## Appendix: The tail at infinity and the screened donor

**Criterion and premises.** A particle of mass $m$ moves in a central potential $V(r)$ that is continuous for $r>0$, tends to zero at infinity, and has $r|V|$ integrable at the origin. With $U$ and $\kappa$ defined by $\tfrac12\hbar^2U=mV$ and $\tfrac12\hbar^2\kappa^2=-mE$, the radial function $u=rR$ obeys

$$u''=\left[\frac{l(l+1)}{r^2}+U(r)+\kappa^2\right]u,\qquad u(0)=0 .$$

By Sturm's oscillation theorem, the number of levels with angular momentum $l$ equals the number of zeros at $r>0$ of the regular solution at $\kappa=0$. For $U=-g/r^2$ beyond some radius and $g>(l+\tfrac12)^2$, this solution is there

$$u\propto\sqrt r\,\cos(s\ln r+\delta),\qquad s^2=g-(l+\tfrac12)^2 ,$$

with infinitely many zeros. For $g\le(l+\tfrac12)^2$ the tail holds at most one zero, and the number of levels is finite. Sturm comparison extends this to other tails: $r^2U\to-\infty$ gives infinitely many levels for each $l$, and $r^2U\to0$ gives finitely many.

In the infinite inverse-square case the decaying tail solution is $\sqrt r\,K_{is}(\kappa r)$. For small $\kappa$, its matching condition at a fixed radius repeats when $\kappa$ is multiplied by $e^{-\pi/s}$. Hence, as $E\to0^-$,

$$N(E)\sim\frac{s}{2\pi}\ln\frac{E_0}{|E|},$$

where $E_0$ is a fixed reference energy. At the border, take $l=0$ and $U=-1/(4r^2)-c/(r^2\ln^2r)$ at large $r$. The substitution $u=\sqrt r\,w(\ln r)$ gives $w''+c\,w/t^2=0$ with $t=\ln r$. The spectrum is therefore infinite for $c>\tfrac14$ and finite for $c\le\tfrac14$.

**Where the assumption enters.** The infinite set of zeros requires the tail law to hold out to $r\to\infty$. A bare donor in a single-band model with isotropic mass $m$ and relative permittivity $\varepsilon$ has

$$V=-\frac{A}{r},\quad A=\frac{e^2}{4\pi\varepsilon\varepsilon_0},\quad a=\frac{\hbar^2}{mA},\quad \mathcal R=\frac{\hbar^2}{2a^2m}=\frac{A}{2a}.$$

Here $r^2U=-2r/a\to-\infty$, and the levels $-\mathcal R/n^2$ never end. Now let mobile electrons of density $n_e$, on a uniform compensating background, screen the donor. Linearised Poisson–Boltzmann theory gives

$$V=-\frac{A}{r}e^{-r/\lambda},\qquad \lambda=\sqrt{\frac{\varepsilon\varepsilon_0k_BT}{e^2n_e}} .$$

Then $r^2U\to0$, and the number of levels is finite for each $l$.

**First correction.** At fixed $n$ and large $\lambda$, expansion of the exponential gives $V=-A/r+A/\lambda+O(\lambda^{-2})$. The constant term shifts each level without changing its wave function:

$$E_n=-\frac{\mathcal R}{n^2}+\frac{2\mathcal R a}{\lambda}+O(\lambda^{-2}).$$

The ratio of this shift to the bare binding energy is $2n^2a/\lambda$. It grows with $n$, so the expansion cannot count the levels near threshold.

**Counting the s levels.** The Hulthén potential $V_d=-(A/d)/(e^{r/d}-1)$ supplies the count. For $l=0$, put $z=e^{-r/d}$, $\nu=\kappa d$ and $u=z^\nu f(z)$. The decaying solution is $f={}_2F_1(p,q;1+2\nu;z)$ with $p+q=2\nu$ and $pq=-2d/a$. The condition $u(0)=0$ requires $q=-n$, $n=1,2,\dots$, up to exchange of $p$ and $q$. Thus $\nu=(2d/a-n^2)/(2n)$ and

$$E_n(d)=-\mathcal R\left(\frac1n-\frac{na}{2d}\right)^2,\qquad n^2<\frac{2d}{a}.$$

Since $1-e^{-y}\le y\le\sinh y$ for $y=r/\lambda\ge0$, the screened potential satisfies $V_\lambda\le V\le V_{\lambda/2}$. Its s levels therefore include every $n$ with $n^2<\lambda/a$ and none with $n^2\ge2\lambda/a$. Their energies lie between $E_n(\lambda)$ and $E_n(\lambda/2)$ whenever both exist.

**Size for a donor in doped Ge.** The compiled static dielectric constant is 16.2 (300 K, Ioffe Institute). With an assumed mass $m$ of 0.2 electron masses, $a$ is 4.29 nm and $\mathcal R$ is 10.4 meV. At 300 K and a mobile-electron density of 7 × 10¹⁶ cm⁻³, $\lambda$ is 18.2 nm and $\lambda/a$ is 4.24. The first correction is 4.89 meV, or 47.1 % of the bare binding energy for $n=1$.

The table adds Ritz values from the first twelve functions $r^{j+1}e^{-br/a}$, $j=0,1,\dots$, with an assumed $b$ of 0.3. These are upper bounds to the model energies. All entries are in meV.

| s level | Bare | With first correction | $E_n(\lambda)$ | Ritz value | $E_n(\lambda/2)$ |
|---|---|---|---|---|---|
| $n=1$ | −10.4 | −5.48 | −8.07 | −6.24 | −6.06 |
| $n=2$ | −2.59 | 2.30 | −0.724 | −0.11 | −0.0084 |

The first correction exceeds the bare binding energy for $n=2$ and by itself would remove that level. The bounds show that it survives. Because $4<\lambda/a$ and $2\lambda/a<9$, the screened donor in this model has exactly two s levels, whereas the bare donor has infinitely many.

Mobile-electron density $n_e$ is varied in the figure, which shows the first-corrected energy of the $n=2$ s level and its two Hulthén bounds at fixed $T$ = 300 K, $\varepsilon$ = 16.2 and $m$ = 0.2 electron masses. The first correction carries the level across the threshold at $n_e$ = 1.97 × 10¹⁶ cm⁻³, while both bounds stay negative over the whole range shown, so the level remains bound.

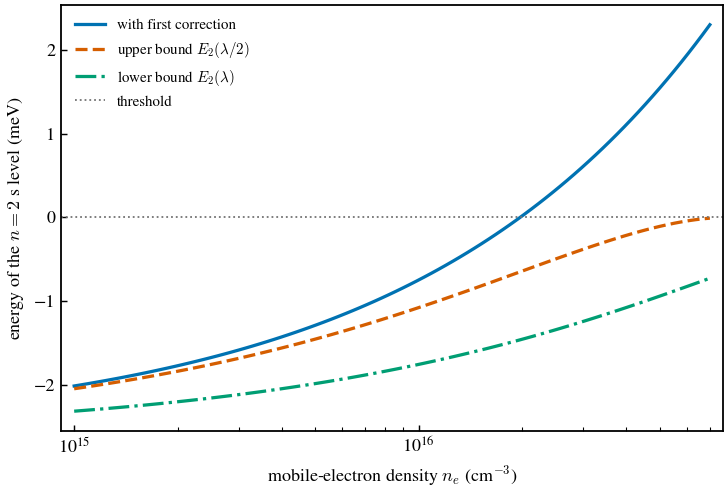

